# Parabolic accumulation of SiCl₄ over a silicon wafer: a two-site model

## Problem

A silicon wafer of radius $a$ = 150 mm forms the floor of a gap of height $H$ = 20 mm. The gap holds Cl₂ and etch product as an ideal gas at pressure $p$ = 10 Pa and temperature $T$ = 300 K. The wafer surface recedes at the rate $R$ = 0.5 nm/s through the reaction

$$\mathrm{Si}+2\,\mathrm{Cl_2}\rightarrow \mathrm{SiCl_4}.$$

Three parameters are assumed values of a model system: the atom density of the solid, $n_s$ = 5 × 10²⁸ m⁻³; the diffusion coefficient of SiCl₄ in the gas, $D$ = 0.06 m²/s; and the pumping speed at the rim of the gap, $S$ = 0.1 m³/s. All numerical results belong to this model.

The radius $r$ is measured from the wafer axis and the height $z$ from the wafer surface. Densities are number densities, and radial currents count as positive outward. The premises are:

1. The state is steady and axially symmetric, and $D$ is constant.
2. Each etched atom leaves as one SiCl₄ molecule and $R$ is uniform. The wafer therefore emits $G=Rn_s$ molecules per unit area and time, and $Q=\pi a^2G$ molecules per unit time in all.
3. The product is neither made nor destroyed in the gas, and it is not redeposited on the wafer. The upper plate neither absorbs nor emits it.
4. The product flux is $-D\nabla n$, with no convective part.
5. The pump removes $Sn_e$ molecules per unit time, where $n_e$ is the product density at $r=a$ averaged over the height of the gap.

**(a)** Build the smallest site model that has a centre-to-edge density difference, and solve it.

**(b)** Find the shape of the profile with three sites, and then with any number.

**(c)** Derive the continuum result and compare it with the site models.

**(d)** Evaluate the densities.

**(e)** Find the variation of the density with height.

**(f)** Relax the uniform emission of premise 2 and repeat the comparison.

**(g)** Relax premise 4 to include the flow driven by the reaction itself.

## Solution

### (a) Two sites

A site model is defined by three rules. Site $j$ lies at radius $r_j$ and carries a gap-averaged density $n_j$. Neighbouring sites are separated by a dividing circle midway between them, and each site collects the emission from its own part of the wafer. The current between neighbours is Fick's flux, with the gradient replaced by the difference quotient, multiplied by the area of the cylinder standing on the dividing circle.

With the dividing radius $\rho_j=(r_j+r_{j+1})/2$, the outward current from site $j$ to site $j+1$ is

$$I_j=\kappa_j\,(n_j-n_{j+1}),\qquad \kappa_j=\frac{2\pi\rho_jHD}{r_{j+1}-r_j}. \tag{1}$$

The conductance $\kappa_j$ has the dimension of volume per time.

One site carries a single density and has no difference to show, so the smallest model has two: the centre, $r_0=0$, and the edge, $r_1=a$. The dividing circle lies at $a/2$ and encloses a quarter of the wafer area. The centre site collects $Q/4$ and the edge site $3Q/4$. The conductance of the single link is

$$\kappa=\frac{2\pi(a/2)HD}{a}=\pi DH .$$

At each site the net outflow equals the collected emission:

$$\begin{pmatrix}\kappa&-\kappa\\-\kappa&\kappa+S\end{pmatrix}\begin{pmatrix}n_0\\n_1\end{pmatrix}=Q\begin{pmatrix}1/4\\3/4\end{pmatrix}. \tag{2}$$

The determinant is $\kappa S>0$, so the solution is unique. The sum of the two rows gives $Sn_1=Q$, and the first row gives $\kappa(n_0-n_1)=Q/4$. Hence

$$n_1=n_e=\frac{Q}{S},\qquad n_0=\frac QS+\frac{Q}{4\kappa}.$$

The centre-to-edge difference, written $\Delta n$ from here on, is

$$\boxed{\Delta n=\frac{Q}{4\pi DH}=\frac{Rn_sa^2}{4DH}} \tag{3}$$

The pumping speed sets the edge density and drops out of the difference.

### (b) Three sites, and any number

Place sites at $r=0$, $a/2$ and $a$. The dividing circles lie at $a/4$ and $3a/4$ and enclose the fractions $1/16$ and $9/16$ of the wafer area. The three sites therefore collect $Q/16$, $Q/2$ and $7Q/16$. Equation (1) gives the conductances $\kappa$ for the inner link and $3\kappa$ for the outer one, and the balances are

$$\begin{pmatrix}\kappa&-\kappa&0\\-\kappa&4\kappa&-3\kappa\\0&-3\kappa&3\kappa+S\end{pmatrix}\begin{pmatrix}n_0\\n_1\\n_2\end{pmatrix}=Q\begin{pmatrix}1/16\\1/2\\7/16\end{pmatrix}. \tag{4}$$

The first row, the sum of the first two rows and the sum of all three give in turn

$$n_0-n_1=\frac{Q}{16\kappa}=\frac{\Delta n}{4},\qquad n_1-n_2=\frac{3Q}{16\kappa}=\frac{3\,\Delta n}{4},\qquad n_2=\frac QS .$$

The two drops add up to $\Delta n$, as in (a). The excess densities over the edge value are $\Delta n$, $3\Delta n/4$ and $0$, which are the values of $\Delta n\,(1-r^2/a^2)$ at the three sites.

Now take any set of sites $0=r_0<r_1<\dots<r_N=a$. Adding the balances of sites $0$ to $j$ shows that link $j$ carries everything emitted inside its dividing circle, $I_j=\pi\rho_j^2G$. By (1),

$$n_j-n_{j+1}=\frac{G\rho_j\,(r_{j+1}-r_j)}{2DH}=\frac{G\,(r_{j+1}^2-r_j^2)}{4DH}.$$

In the sum of these drops from site $j$ to the edge, the intermediate squares cancel:

$$n_j=\frac QS+\frac{G\,(a^2-r_j^2)}{4DH}. \tag{5}$$

The site densities lie on one parabola, whatever the number and spacing of the sites.

### (c) The general statement

Under premises 1 to 4 the local density $n(r,z)$ obeys Laplace's equation with prescribed fluxes at the floor and the ceiling:

$$\frac1r\frac{\partial}{\partial r}\left(r\frac{\partial n}{\partial r}\right)+\frac{\partial^2n}{\partial z^2}=0,\qquad -D\frac{\partial n}{\partial z}\bigg|_{z=0}=G,\qquad \frac{\partial n}{\partial z}\bigg|_{z=H}=0. \tag{6}$$

Define the gap average $\bar n(r)=H^{-1}\int_0^Hn\,dz$. The average of $\partial^2n/\partial z^2$ is the difference of the two boundary slopes divided by $H$, which is $G/(DH)$. Averaging (6) therefore gives

$$\frac1r\frac{d}{dr}\left(r\frac{d\bar n}{dr}\right)=-\frac{G}{DH}.$$

One integration yields $r\,d\bar n/dr=-Gr^2/(2DH)+C$. A nonzero $C$ would add a term $C\ln r$ to the density, so a finite density on the axis requires $C=0$. The mean radial flux is then

$$-D\frac{d\bar n}{dr}=\frac{Gr}{2H}. \tag{7}$$

At the rim this flux, multiplied by the area $2\pi aH$, equals $Q$, and premise 5 gives $n_e=Q/S$. A second integration gives

$$\boxed{\bar n(r)=\frac QS+\frac{Rn_sa^2}{4DH}\left(1-\frac{r^2}{a^2}\right)} \tag{8}$$

Equation (8) holds for the gap average under premises 1 to 5, for any ratio $H/a$. Its values at $r=0$ and $r=a$ are those of the two-site model, and its values at the radii $r_j$ are those of (5).

The agreement is exact for two reasons. First, conservation fixes the current through a dividing circle at $\pi\rho_j^2G$ in both descriptions. Second, the difference quotient of a quadratic equals its derivative at the midpoint of the interval, so (1) is Fick's law without error for the profile (8).

The midpoint rule is needed for this. If the dividing circle of the two-site model is moved to $\beta a$, with $0<\beta<1$, the centre collects $\beta^2Q$ and the conductance becomes $2\beta\kappa$. The difference is then $2\beta\,\Delta n$, which equals the continuum value at $\beta=1/2$ and at no other position.

### (d) Numbers

The emitted flux is $G=Rn_s$ = 2.50 × 10¹⁹ m⁻² s⁻¹, and the total emission is $Q$ = 1.77 × 10¹⁸ s⁻¹. The conductance of the two-site model is $\kappa=\pi DH$ = 0.00377 m³/s. Equation (3) gives

$\Delta n=Q/(4\kappa)$ = **1.17 × 10²⁰ m⁻³**.

The three descriptions give the following product densities, in m⁻³.

| Position | Two sites, Eq. (2) | Three sites, Eq. (4) | Continuum, Eq. (8) |
|---|---|---|---|
| $r=0$ | 1.35 × 10²⁰ | 1.35 × 10²⁰ | 1.35 × 10²⁰ |
| $r=a/2$ | no site | 1.06 × 10²⁰ | 1.06 × 10²⁰ |
| $r=a$ | 1.77 × 10¹⁹ | 1.77 × 10¹⁹ | 1.77 × 10¹⁹ |

The total gas density is $n_g=p/(k_BT)$ = 2.41 × 10²¹ m⁻³. The product makes up 5.59 % of the gas at the centre and 0.732 % at the edge. The ratio of the two densities is

$$\frac{\bar n(0)}{\bar n(a)}=1+\frac{S}{4\pi DH},$$

which has the value 7.63. Faster pumping raises this ratio by lowering the edge density, and it leaves $\Delta n$ unchanged.

The continuum parabola passes exactly through the three site densities, as the plot of $\bar n$ against $r$ shows for $a$ = 150 mm, $H$ = 20 mm and the etch rate, $D$ and $S$ of the problem. The points on the axis and at the rim are also the two densities of the two-site model. The profile is flat on the axis, where it lies $\Delta n$ above the edge density $Q/S$, and steepest at the rim, so three quarters of the drop occur beyond $r=a/2$.

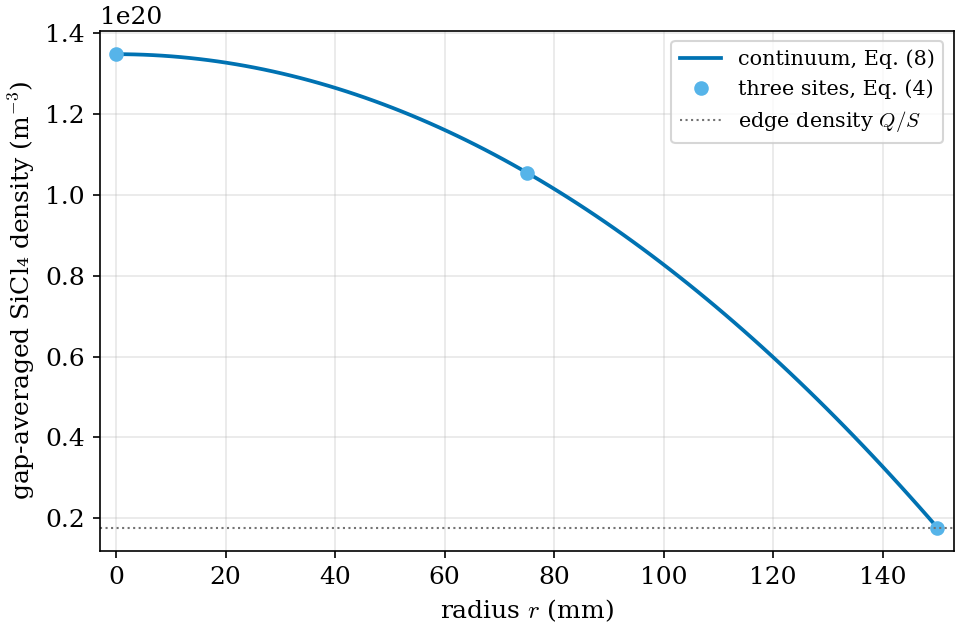

At fixed etch rate, $\Delta n$ is proportional to $a^2/H$. A wafer of radius 100 mm in the same gap has a difference of 5.21 × 10¹⁹ m⁻³. At fixed total emission $Q$, the first form of (3) shows that the difference is independent of the radius.

### (e) Variation with height

The local density requires a boundary condition at each height of the rim. Take the outflow there to be spread uniformly over the height. The solution of (6) is then

$$n(r,z)=\bar n(r)+\frac{G}{2DH}\left[(H-z)^2-\frac{H^2}{3}\right]. \tag{9}$$

The second term contributes $+G/(DH)$ to the Laplacian and cancels the radial contribution $-G/(DH)$. Its vertical flux is $G(1-z/H)$, which equals $G$ at the wafer and vanishes at the upper plate. Its gap average is zero, and it adds nothing to the radial flux, which is therefore uniform in height.

By the uniqueness theorem for Laplace's equation with prescribed boundary fluxes, any other solution differs from (9) by a constant. Premise 5 fixes that constant at zero.

According to (9), the centre-to-edge difference is $\Delta n$ at every height, the wafer surface included. The difference across the gap is the same at every radius:

$$n(r,0)-n(r,H)=\frac{GH}{2D}=2\left(\frac Ha\right)^2\Delta n .$$

It amounts to 4.17 × 10¹⁸ m⁻³, or 3.56 % of $\Delta n$. In a thin gap, $H\ll a$, the vertical variation is thus small compared with the radial one.

### (f) Non-uniform emission

Let the emitted flux be $G\,(1+\varepsilon r^2/a^2)$, with $\varepsilon>-1$ and with $G$ now the value at the centre. The current through the cylinder of radius $r$ is the emission inside it:

$$I(r)=\pi r^2G\left(1+\frac{\varepsilon r^2}{2a^2}\right).$$

In the continuum the difference follows from Fick's law:

$$\bar n(0)-\bar n(a)=\int_0^a\frac{I(r)}{2\pi rHD}\,dr=\Delta n\left(1+\frac{\varepsilon}{4}\right).$$

The two-site model gives

$$\frac{I(a/2)}{\kappa}=\Delta n\left(1+\frac{\varepsilon}{8}\right),$$

and the three-site model gives

$$\frac{I(a/4)}{\kappa}+\frac{I(3a/4)}{3\kappa}=\Delta n\left(1+\frac{7\varepsilon}{32}\right).$$

For $\varepsilon$ = 0.2, the continuum difference is 1.230 × 10²⁰ m⁻³. Two sites give 1.201 × 10²⁰ m⁻³ and three sites give 1.223 × 10²⁰ m⁻³.

The continuum value minus the site value is $\varepsilon\,\Delta n/8$ for two sites and $\varepsilon\,\Delta n/32$ for three, so halving the spacing divides the error by four. The profile now contains a term in $r^4$, whose difference quotient differs from its midpoint derivative. Within this family of sources, the site models agree with the continuum if and only if $\varepsilon=0$.

### (g) Flow driven by the reaction

Return to uniform emission. Treat the gas as a binary mixture of constant total density $n_g$ whose composition is independent of height, with Cl₂ supplied from the rim. Let $x(r)$ be the mole fraction of SiCl₄, and keep its edge value at $x_e=n_e/n_g$.

Conservation of the product still fixes its radial flux at $J=Gr/(2H)$. Two Cl₂ molecules are consumed for each SiCl₄ molecule released, so the Cl₂ flux is $-2J$ and the total flux is $-J$, directed inward. Fick's law for a binary mixture adds the fraction $x$ of the total flux to the diffusive flux:

$$J=-n_gD\frac{dx}{dr}-xJ .$$

Separating the variables and integrating from the centre to the edge gives

$$\ln\frac{1+x(0)}{1+x_e}=\frac{Ga^2}{4DHn_g}=\frac{\Delta n}{n_g}\equiv\delta .$$

The centre-to-edge density difference is therefore

$$n_g\,[x(0)-x_e]=\Delta n\,(1+x_e)\,\frac{e^{\delta}-1}{\delta}. \tag{10}$$

Since $e^\delta-1>\delta$ for $\delta>0$, the inward flow makes the difference larger than $\Delta n$. Here $\delta$ = 0.0485 and $x_e$ = 0.00732, so (10) gives 1.21 × 10²⁰ m⁻³, which exceeds $\Delta n$ by 3.2 %. In the dilute limit, $\delta\to0$ and $x_e\to0$, the factor multiplying $\Delta n$ tends to one and (10) reduces to the two-site result $Rn_sa^2/(4DH)$.